# Koopmans' theorem for spinors, from the determinant to the π levels of HI

**Conventions.** The nuclei are fixed, and their mutual repulsion is left out of the electronic energy. The $N$ electrons are described by the Dirac–Coulomb operators

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)m_ec^2+V_{\rm nuc},\qquad g=\frac{e^2}{4\pi\epsilon_0r_{12}} .$$

The rest energy is subtracted, so a free electron at rest has energy zero, and a "positive-energy" spinor has an eigenvalue with $\varepsilon+m_ec^2>0$. The four-component spinors $\psi_p$ are orthonormal. Indices $i,k,n$ denote occupied spinors and $p,q,r,s$ general ones. Angular momenta are in units of $\hbar$, and

$$\langle pq|rs\rangle=\iint(\psi_p^\dagger\psi_r)(\mathbf r_1)\,g\,(\psi_q^\dagger\psi_s)(\mathbf r_2)\,d^3r_1\,d^3r_2,\qquad \langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle .$$

## Problem 1. What does the eigenvalue contain?

*Make the energy of a determinant $\Phi$ stationary and express the spinor energy through integrals.*

**Solution.** The Slater–Condon rules rest on antisymmetry and orthonormality, so they hold with four components as with one:

$$E=\sum_i h_{ii}+E_{ee},\qquad E_{ee}=\frac12\sum_{i,n}\langle in\|in\rangle . \tag{1}$$

Replace $\psi_i$ by $\psi_i+\eta\psi_b$, where $\psi_b$ is any spinor orthogonal to the occupied ones, of either energy branch. Orthonormality survives to first order in $\eta$. The spinor $\psi_i$ occurs in both summation slots of $E_{ee}$, which cancels the factor $\tfrac12$:

$$\delta E=\eta^*f_{bi}+\eta f_{bi}^*,\qquad f_{pq}=h_{pq}+\sum_n\langle pn\|qn\rangle . \tag{2}$$

Stationarity for every complex $\eta$ requires $f_{bi}=0$, so the Fock operator $f$ maps the occupied space into itself. A unitary mixing of occupied spinors leaves $f$ unchanged and multiplies $\Phi$ by a phase. We may therefore diagonalise $f$ within that space. This gives the canonical Dirac–Hartree–Fock (DHF) spinors:

$$f\psi_i=\varepsilon_i\psi_i,\qquad \varepsilon_i=h_{ii}+\sum_n\langle in\|in\rangle . \tag{3}$$

From here on $\Phi$ is a solution in which all $N$ occupied spinors have positive energy.

> **Beside (3).** The term $n=i$ vanishes, since $\langle ii\|ii\rangle=0$. The eigenvalue thus contains the full interaction of electron $i$ with the other $N-1$ electrons.

## Problem 2. Why is the energy not the sum of the eigenvalues?

*Eliminate the two-electron integrals from $E$.*

**Solution.** Summing (3) over $i$ counts each pair twice:

$$\sum_i\varepsilon_i=\sum_ih_{ii}+2E_{ee}.$$

Solving for $E_{ee}$ and inserting it into (1) gives

$$\boxed{E=\frac12\sum_i(\varepsilon_i+h_{ii})}=\sum_i\varepsilon_i-E_{ee}. \tag{4}$$

> **Beside (4).** The sum runs over the $N$ occupied positive-energy spinors, with degenerate partners counted separately. Restoring the rest energy adds $m_ec^2$ to each $h_{ii}$ and each $\varepsilon_i$, so the factor $\tfrac12$ makes $E$ rise by $Nm_ec^2$.

## Problem 3. What does a hole cost?

*Remove one electron with all spinors frozen. Find the Hamiltonian matrix among the hole states $\Phi_k=a_k\Phi$, where $a_k$ annihilates an electron in $\psi_k$.*

**Solution.** Adopt the no-pair Hamiltonian

$$H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_sa_r ,$$

whose indices run over the positive-energy eigenspinors of the neutral system's $f$. The same $H$ is used for the ion, so the division into the two energy branches is frozen as well.

Moving $a_k$ to the left of $H$ gives

$$\langle\Phi_i|H|\Phi_k\rangle=\langle\Phi|a_i^\dagger a_kH|\Phi\rangle+\langle\Phi|a_i^\dagger[H,a_k]|\Phi\rangle .$$

Both spinors are occupied, so $\langle\Phi|a_i^\dagger a_k=\delta_{ik}\langle\Phi|$ and the first term is $E\delta_{ik}$. The anticommutation rules give

$$[H,a_k]=-\sum_qh_{kq}a_q-\frac12\sum_{qrs}\langle kq\|rs\rangle\,a_q^\dagger a_sa_r .$$

The expectation value of $a_i^\dagger a_q^\dagger a_sa_r$ in $\Phi$ is $\delta_{ir}\delta_{qs}-\delta_{is}\delta_{qr}$ for occupied $q$, and zero otherwise. The second term is therefore $-h_{ki}-\sum_n\langle kn\|in\rangle$, and

$$\langle\Phi_i|H|\Phi_k\rangle=E\,\delta_{ik}-f_{ki}. \tag{5}$$

For canonical spinors this matrix is diagonal, with entries $E_i^+=E-\varepsilon_i$. With the removed electron at rest at infinity, the vertical ionisation energy is

$$\boxed{I_i=E_i^+-E=-\varepsilon_i}. \tag{6}$$

This is Koopmans' theorem for spinors. Its premises are fixed nuclei, a DHF determinant for the neutral system, and ionic states confined to the span of the frozen one-hole determinants.

> **Beside (5).** The canonical choice matters. A hole in the normalised mixture $\sum_kc_k\psi_k$ costs the average $-\sum_k|c_k|^2\varepsilon_k$. If the mixture contains different eigenvalues, that hole state is no eigenvector of (5).

> **Beside (6).** With the rest energy restored, $E_i^+-E$ drops by $m_ec^2$. The free electron then carries $m_ec^2$, and $I_i$ is unchanged.

## Problem 4. Where do the labels and weights come from?

*Classify the ionic levels of a closed-shell atom and of a closed-shell linear molecule.*

**Solution.** "Closed shell" means that the occupied space is invariant under time reversal and under the rotations that leave $V_{\rm nuc}$ unchanged. The operators $h$ and $g$ have these symmetries, and $f$ is fixed by them and the occupied space. Hence $f$ has these symmetries too.

Define the weight of an ionic level by

$$W=\sum_{k\in\text{level}}\sum_p|\langle\Phi_k|a_p|\Phi\rangle|^2 .$$

Since $\langle\Phi_k|a_p|\Phi\rangle=\delta_{kp}$, the weight is the number of spinors in the level.

*Atom.* The operator $f$ commutes with the total one-electron angular momentum $\mathbf j$, so its levels are multiplets with $m=-j,\dots,j$. The determinant spans a one-dimensional representation of the rotation group and has $J=0$. Removing $m$ leaves $M=-m$, so the hole states of one multiplet form an ionic level with $J=j$.

*Linear molecule.* With $z$ along the axis, $f$ commutes with $j_z$. Time reversal turns a spinor with $j_z=m$ into one with $-m$ and the same energy. Because $m$ is half an odd integer, the two are distinct and form a Kramers pair, labelled $\omega=|m|$. The paired projections cancel in $\Phi$, so the ion has $\Omega=|M|=\omega$.

Counting each multiplet or pair as one level,

$$W_{\rm atom}=2j+1,\qquad W_{\rm linear}=2\quad\text{for every }\omega . \tag{7}$$

> **Beside (7).** An atomic $p$ shell ionises into $j=\tfrac32$ and $j=\tfrac12$ with weights $4:2$. The molecular components $\omega=\tfrac32$ and $\omega=\tfrac12$ have weights $2:2$.

## Problem 5. How does a bond rearrange a filled p shell?

*Construct a six-spinor model with axial symmetry and find its ionisation energies.*

**Solution.** Write the atomic $p_{3/2}$ and $p_{1/2}$ eigenvalues as $\bar\varepsilon+\zeta/2$ and $\bar\varepsilon-\zeta$, which defines $\bar\varepsilon$ and $\zeta$. Undo the Clebsch–Gordan coupling of the six four-component spinors, with Condon–Shortley phases, to obtain a basis $|m_l,m_s\rangle$. Let $\mathbf l$ and $\mathbf s$ be the standard matrices for $l=1$ and $s=\tfrac12$ in this basis. Since $\mathbf l\cdot\mathbf s$ equals $\tfrac12$ for $j=\tfrac32$ and $-1$ for $j=\tfrac12$, the atomic Fock matrix is $\bar\varepsilon+\zeta\,\mathbf l\cdot\mathbf s$.

For the molecule, assume that the converged Fock operator maps six such occupied spinors into themselves, with the matrix

$$f=\varepsilon_\pi+\zeta\,\mathbf l\cdot\mathbf s-\Delta P_\sigma,\qquad \zeta>0,\quad\Delta>0 . \tag{8}$$

Here $P_\sigma=1-l_z^2$ projects on the $\sigma$ functions ($m_l=0$). The bond lowers them by $\Delta$ relative to the $\pi$ functions ($m_l=\pm1$), which lie at $\varepsilon_\pi$ when $\zeta=0$.

Use $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$. The function $|1,\uparrow\rangle$ is alone in having $m=\tfrac32$, so it is an eigenspinor with $\varepsilon_{3/2}=\varepsilon_\pi+\zeta/2$. For $m=\tfrac12$, the functions $|1,\downarrow\rangle$ and $|0,\uparrow\rangle$ give the block

$$\begin{pmatrix}\varepsilon_\pi-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&\varepsilon_\pi-\Delta\end{pmatrix},$$

with eigenvalues

$$\varepsilon_\pm=\varepsilon_\pi-\frac\zeta4-\frac\Delta2\pm\frac D2,\qquad D=\sqrt{(\Delta-\zeta/2)^2+2\zeta^2}. \tag{9}$$

Negative $m$ supplies the Kramers partners. By the Hellmann–Feynman theorem $\langle P_\sigma\rangle=-\partial\varepsilon/\partial\Delta$, so the $\pi$ fraction of the upper root is

$$w=1+\frac{\partial\varepsilon_+}{\partial\Delta}=\frac12+\frac{\Delta-\zeta/2}{2D}. \tag{10}$$

The lower root has the $\pi$ fraction $1-w$. For $\Delta>\zeta/2$ we have $w>\tfrac12$, and we name the upper root $\pi_{1/2}$ and the lower one $\sigma_{1/2}$. By (6), the splitting of the two $\pi$ ionisations is

$$S=I(\pi_{1/2})-I(\pi_{3/2})=\frac{3\zeta}4+\frac\Delta2-\frac D2 . \tag{11}$$

> **Beside (11).** The identity $(\Delta+3\zeta/2)^2-D^2=4\Delta\zeta$ gives $S>0$, and $D>\Delta-\zeta/2$ gives $S<\zeta$. The highest spinor of the model is $\pi_{3/2}$, so its lowest ionic level has $\Omega=\tfrac32$. Expansion in $\zeta/\Delta$ gives $S=\zeta-\zeta^2/(2\Delta)+O(\zeta^3/\Delta^2)$.

> **Beside (9).** As $\Delta\to0$, $D\to3\zeta/2$ and $\varepsilon_+\to\varepsilon_{3/2}$, while $\varepsilon_-\to\varepsilon_\pi-\zeta$. Both $\pi$ pairs thus descend from the atomic $p_{3/2}$ quartet, and $\sigma_{1/2}$ descends from $p_{1/2}$. The weights $2:2:2$ merge into $4:2$.

## Problem 6. The π₃/₂ and π₁/₂ ionisations of HI

*Model the process gas HI as a closed-shell linear molecule whose six valence electrons obey (8). Take the assumed parameters $\varepsilon_\pi$ = −10.5 eV, $\zeta$ = 0.6 eV and $\Delta$ = 3.5 eV. Find the ionisation energies and weights. Check the first ionisation energy from total energies, using an assumed repulsion $U$ = 8 eV for every valence pair.*

**Solution.** All the following values belong to the model. Equation (9) gives $D$ = 3.311 eV, and (6), (7) and (10) give:

| Spinor emptied | $\Omega$ of HI⁺ | $I=-\varepsilon$ (eV) | Weight | $\pi$ fraction |
|---|---|---|---|---|
| $\pi_{3/2}$ | 3/2 | 10.200 | 2 | 1 |
| $\pi_{1/2}$ | 1/2 | 10.745 | 2 | 0.983 |
| $\sigma_{1/2}$ | 1/2 | 14.055 | 2 | 0.017 |

For the check, let $h$ include the frozen field of the remaining electrons, and measure energies from that of the bare core. A common pair repulsion means $\langle pq\|rs\rangle=U(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr})$, so (3) gives $h_{ii}=\varepsilon_i-5U$. The trace of (8) is $\sum_i\varepsilon_i=6\varepsilon_\pi-2\Delta$ = -70.0 eV. Equation (4) then yields

$$E=6\varepsilon_\pi-2\Delta-15U,$$

which is -190.0 eV. The ion has five electrons and ten pairs, so (1) gives $E_i^+=\sum_{n\ne i}h_{nn}+10U$. For a $\pi_{3/2}$ hole this is -179.8 eV. The difference $E_i^+-E$ = 10.2 eV reproduces $-\varepsilon_{3/2}$.

The $\pi$ ionisation of the HI model therefore has two components of equal weight, with $\Omega=\tfrac32$ below $\Omega=\tfrac12$. Their separation is $S$ = 0.545 eV. It falls short of $\zeta$ by 0.055 eV, because coupling to the $\sigma$ function raises the $\pi_{1/2}$ spinor and leaves $\pi_{3/2}$ in place.

The two $\pi$ ionisation energies coincide at the atomic $p_{3/2}$ value for $\Delta=0$ and move apart as $\Delta$ grows, with a separation that approaches $\zeta$ from below. The plot follows all three ionisation energies at fixed $\varepsilon_\pi$ = −10.5 eV and $\zeta$ = 0.6 eV, with the HI model marked at $\Delta$ = 3.5 eV. The $\sigma_{1/2}$ curve starts at the $p_{1/2}$ value, $3\zeta/2$ above the other two, and rises almost linearly once $\Delta\gg\zeta$.

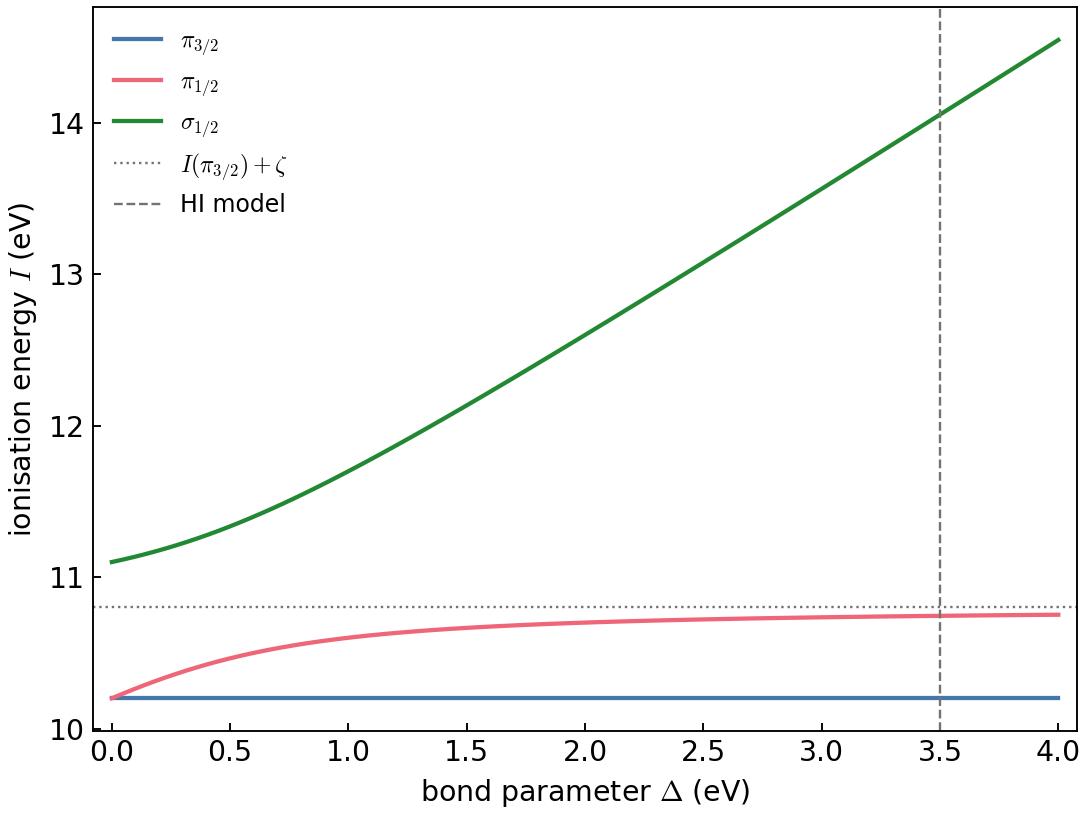

